CHARGE AND CENTROID OF A BURIED TRAP LAYER FROM TWO TUNNELLING SHIFTS

The problem

Lecturer: A model capacitor has a metal gate, an arsenic-implanted SiO₂ film of thickness d = 50 nm, and a silicon substrate. Its relative permittivity is assumed to be 3.9 throughout the film. The implant has left a buried trap layer that extends from a = 25 nm to b = 40 nm, measured from the gate. The oxide is uncharged at first. Then electrons fill some of the traps, and all the trapped charge lies inside the layer.

Fowler-Nordheim current is driven through the film in both directions. For each direction, the current density is the same before and after filling. The magnitudes of the oxide voltage are:

Substrate injection (gate positive): 35.0 V before, 37.6 V after.
Gate injection (gate negative): 36.0 V before, 37.4 V after.

Each reading is correct to within ±0.05 V. Contact potentials and voltage drops in the electrodes have already been removed. The assumed barrier heights for electrons are 3.1 eV at the silicon and 3.2 eV at the gate. Find the trapped charge per area Q, the number of trapped electrons per area N, and the centroid x of the charge, measured from the gate. Check that the charge lies outside both tunnelling regions, and find the error bounds that the readings set.

The solution

Student: Why two directions? The substrate-injection voltage went up, so electrons are trapped. Can't I get the charge from that one shift?

Lecturer: One shift gives a product of charge and position. To see this, let z run from the gate at z = 0 to the silicon at z = d. Let E(z) be the field component in the direction of increasing z, and ρ(z) the trapped charge per volume. The charge is uniform across the area, so Gauss's law reads

ε dE/dz = ρ, with ε = ε_r ε₀.

The oxide voltage, gate minus silicon, is V = ∫₀ᵈ E dz. We need one more condition, and the constant current supplies it.

Student: That is my first objection. The voltage changed by volts. Why should the same current mean the same field?

Lecturer: It means the same field at the injecting electrode. Take a triangular barrier of height Φ, let F be the field magnitude at that electrode, and let u be the distance from it. With no charge in the tunnelling region, the barrier there is Φ − qFu, where q is the elementary charge. It ends at ℓ = Φ/(qF). For an electron of tunnelling mass m at the energy from which Φ is measured, the WKB exponent is

−(2/ħ) ∫₀^ℓ √[2m(Φ − qFu)] du = −4√(2m) Φ^(3/2)/(3ħqF) = −B/F.

Charge beyond ℓ does not enter this integral. The Fowler-Nordheim law for the current density is J = A F² exp(−B/F), with positive constants A and B for each electrode. Its slope is

dJ/dF = A(2F + B) exp(−B/F) > 0.

So J fixes F. The two electrodes may have different constants, because each direction is compared with itself.

Student: Then do substrate injection. Which end is held?

Lecturer: The silicon end: E(d) = +F_s before and after. Integrating Gauss's law back from the silicon gives

E(z) = F_s − (1/ε) ∫_zᵈ ρ(z′) dz′.

Now integrate over z. A charge element at z′ is counted for every z between 0 and z′, so it acquires the weight z′:

V = F_s d − (1/ε) ∫₀ᵈ z ρ(z) dz.

Define Q = ∫₀ᵈ ρ dz and x = (1/Q) ∫₀ᵈ zρ dz. The uncharged oxide had V = F_s d, so the shift is

D₊ = −Qx/ε.

Student: That looks backwards. The current comes from the silicon, yet charge close to the silicon gives the larger shift?

Lecturer: Yes. The field between the silicon and the charge is held fixed. The charge changes the field on its gate side, and that changed field acts over the distance x to the gate. Charge close to the silicon leaves a long path for it.

Student: And for gate injection I replace x by d − x?

Lecturer: Derive it, because the sign of V changes. The gate end is held at E(0) = −F_g, so

E(z) = −F_g + (1/ε) ∫₀ᶻ ρ(z′) dz′,
V = −F_g d + (1/ε) ∫₀ᵈ (d − z) ρ(z) dz.

V is negative, and its magnitude is −V. The shift in magnitude is therefore

D₋ = −Q(d − x)/ε.

Adding the two shifts removes x, and dividing D₊ by the sum removes Q:

Q = −ε(D₊ + D₋)/d,
x = d D₊/(D₊ + D₋).

The second formula needs a nonzero sum.

Student: Now the numbers. The shifts are

D₊ = 37.6 V − 35.0 V = 2.60 V,
D₋ = 37.4 V − 36.0 V = 1.40 V.

Lecturer: Their sum is 4 V. The permittivity is ε = 3.9 ε₀ = 3.453 × 10⁻¹¹ C/(V m). Hence

Q = −(3.453 × 10⁻¹¹ C/(V m)) × (4 V)/(5.00 × 10⁻⁸ m)
  = −0.00276 C/m²
  = −2.76 × 10⁻⁷ C/cm².

The number of trapped electrons per area is

N = −Q/q = 1.72 × 10¹² cm⁻².

The centroid is

x = (50 nm) × (2.60 V)/(4 V) = 32.5 nm from the gate,

which is 17.5 nm from the silicon.

Student: What would I have got from D₊ alone?

Lecturer: A lower bound. From D₊ = −Qx/ε and x ≤ d it follows that |Q| ≥ εD₊/d, which is 1.12 × 10¹² electrons per cm². The second direction turns this bound into a value.

The centroid x is varied in the plot, and each curve shows the N that one shift alone would require, with D₊ = 2.60 V, D₋ = 1.40 V, d = 50 nm and ε_r = 3.9 held fixed. The D₊ curve falls with x and the D₋ curve rises, so they cross only once, at x = 32.5 nm and N = 1.72 × 10¹² cm⁻².

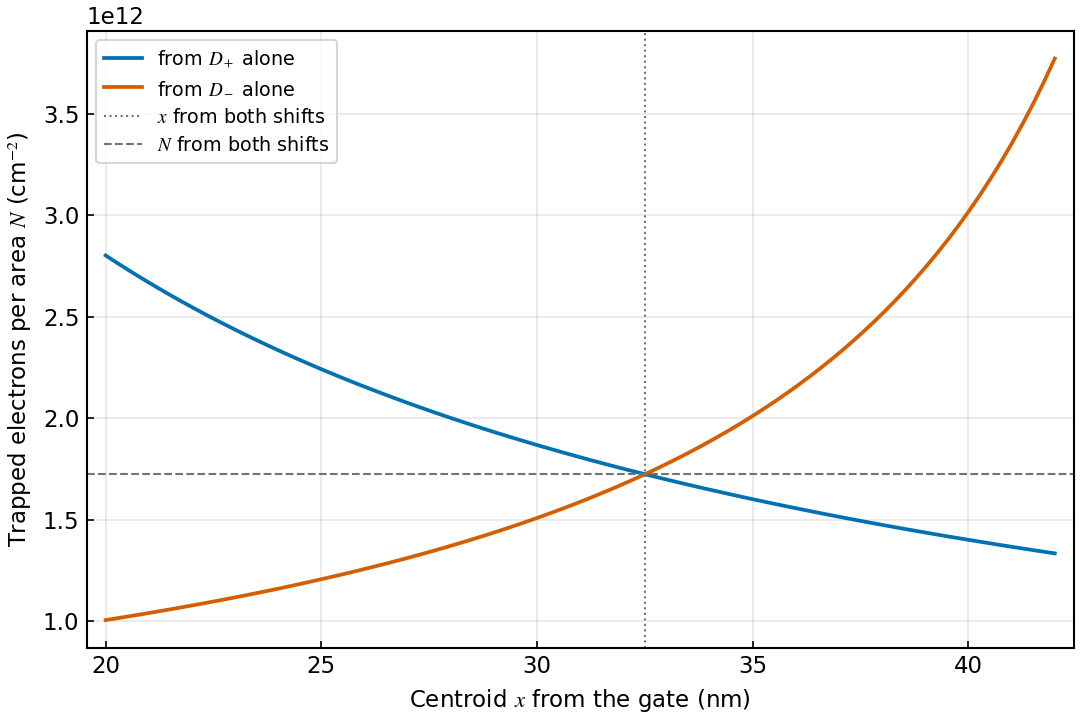

Student: You assumed that the charge is outside the tunnelling regions. The centroid is deep in the oxide, so is that settled?

Lecturer: No. A centroid can lie deep in the film while part of the charge sits near an electrode. The edges of the layer settle it. The oxide was uncharged at first, so the held fields are

F_s = 35.0 V/50 nm = 0.700 V/nm,
F_g = 36.0 V/50 nm = 0.720 V/nm.

The tunnelling lengths follow from ℓ = Φ/(qF):

at the silicon, ℓ_s = 3.1 V/(0.700 V/nm) = 4.43 nm,
at the gate, ℓ_g = 3.2 V/(0.720 V/nm) = 4.44 nm.

The layer begins 25 nm from the gate and ends 10 nm from the silicon. Both distances exceed the corresponding tunnelling lengths, so the condition is met in this model.

Student: I'd like a check that doesn't just put Q and x back into the same two formulas.

Lecturer: Build the field piece by piece. Suppose that the layer is filled uniformly. Its centroid is then its midpoint, (a + b)/2 = 32.5 nm, which agrees with x. Across the layer the field magnitude changes linearly by |Q|/ε = 0.0800 V/nm.

For substrate injection, the field is 0.700 V/nm on the silicon side and 0.780 V/nm on the gate side. Inside the layer its mean is 0.740 V/nm. The voltage is the sum of three pieces:

silicon side: 0.700 V/nm × 10 nm = 7 V,
layer: 0.740 V/nm × 15 nm = 11.1 V,
gate side: 0.780 V/nm × 25 nm = 19.5 V.

The total is 37.6 V, the reading after filling.

For gate injection, the pieces from gate to silicon are 18 V, 11.4 V and 8 V. Their total is 37.4 V, again the reading.

Student: So the layer is filled uniformly!

Lecturer: That doesn't follow. Put half the charge in a sheet at a and half in a sheet at b. Q and x are unchanged, so both shifts are unchanged too. Two shifts fix the total charge and its first moment, and leave the width of the distribution open.

Student: I have also subtracted large voltages to get small ones. How far can the result move?

Lecturer: Each shift is a difference of two readings, so its error is at most δ = 2 × 0.05 V = 0.100 V. The derivatives of the centroid are

∂x/∂D₊ = d D₋/(D₊ + D₋)² > 0,
∂x/∂D₋ = −d D₊/(D₊ + D₋)² < 0,

because both shifts stay positive within their bounds. The largest x therefore occurs when D₊ is high by δ and D₋ is low by δ. The smallest x occurs in the opposite case. In both cases the sum is unchanged, so

Δx = dδ/(D₊ + D₋) = (50 nm)(0.100 V)/(4 V) = 1.25 nm.

The charge is extreme when both errors have the same sign:

ΔN = 2εδ/(qd) = 8.62 × 10¹⁰ cm⁻².

These bounds cover the voltage readings, with d and ε held at their stated values.

Student: One more objection. The second measurement sends electrons through the traps. What if it fills more of them?

Lecturer: Then the two shifts belong to two different charges, and the formulas for Q and x lose a premise. Suppose that the substrate reading came first, with charge Q₁, and that the gate reading saw (1 + g)Q₁ with the same centroid x₁. The shifts become

D₊ = −Q₁x₁/ε,
D₋ = −(1 + g)Q₁(d − x₁)/ε.

Dividing D₋ by 1 + g restores the earlier pair of equations, so

x₁ = d D₊/[D₊ + D₋/(1 + g)].

For an assumed growth of 10 percent, the same readings give x₁ = 33.6 nm instead of 32.5 nm. In the stated problem the trapped charge is the same in both readings after filling, so g = 0.

Student: Then the answer is Q = −2.76 × 10⁻⁷ C/cm², or N = (1.72 × 10¹² ± 8.62 × 10¹⁰) cm⁻², centred at x = (32.5 ± 1.25) nm from the gate. Is N the arsenic dose?

Lecturer: N is the net number of trapped electrons per area. To turn it into a dose, you would need the number of traps per implanted arsenic atom and the fraction of traps that are filled. The two voltage shifts contain neither.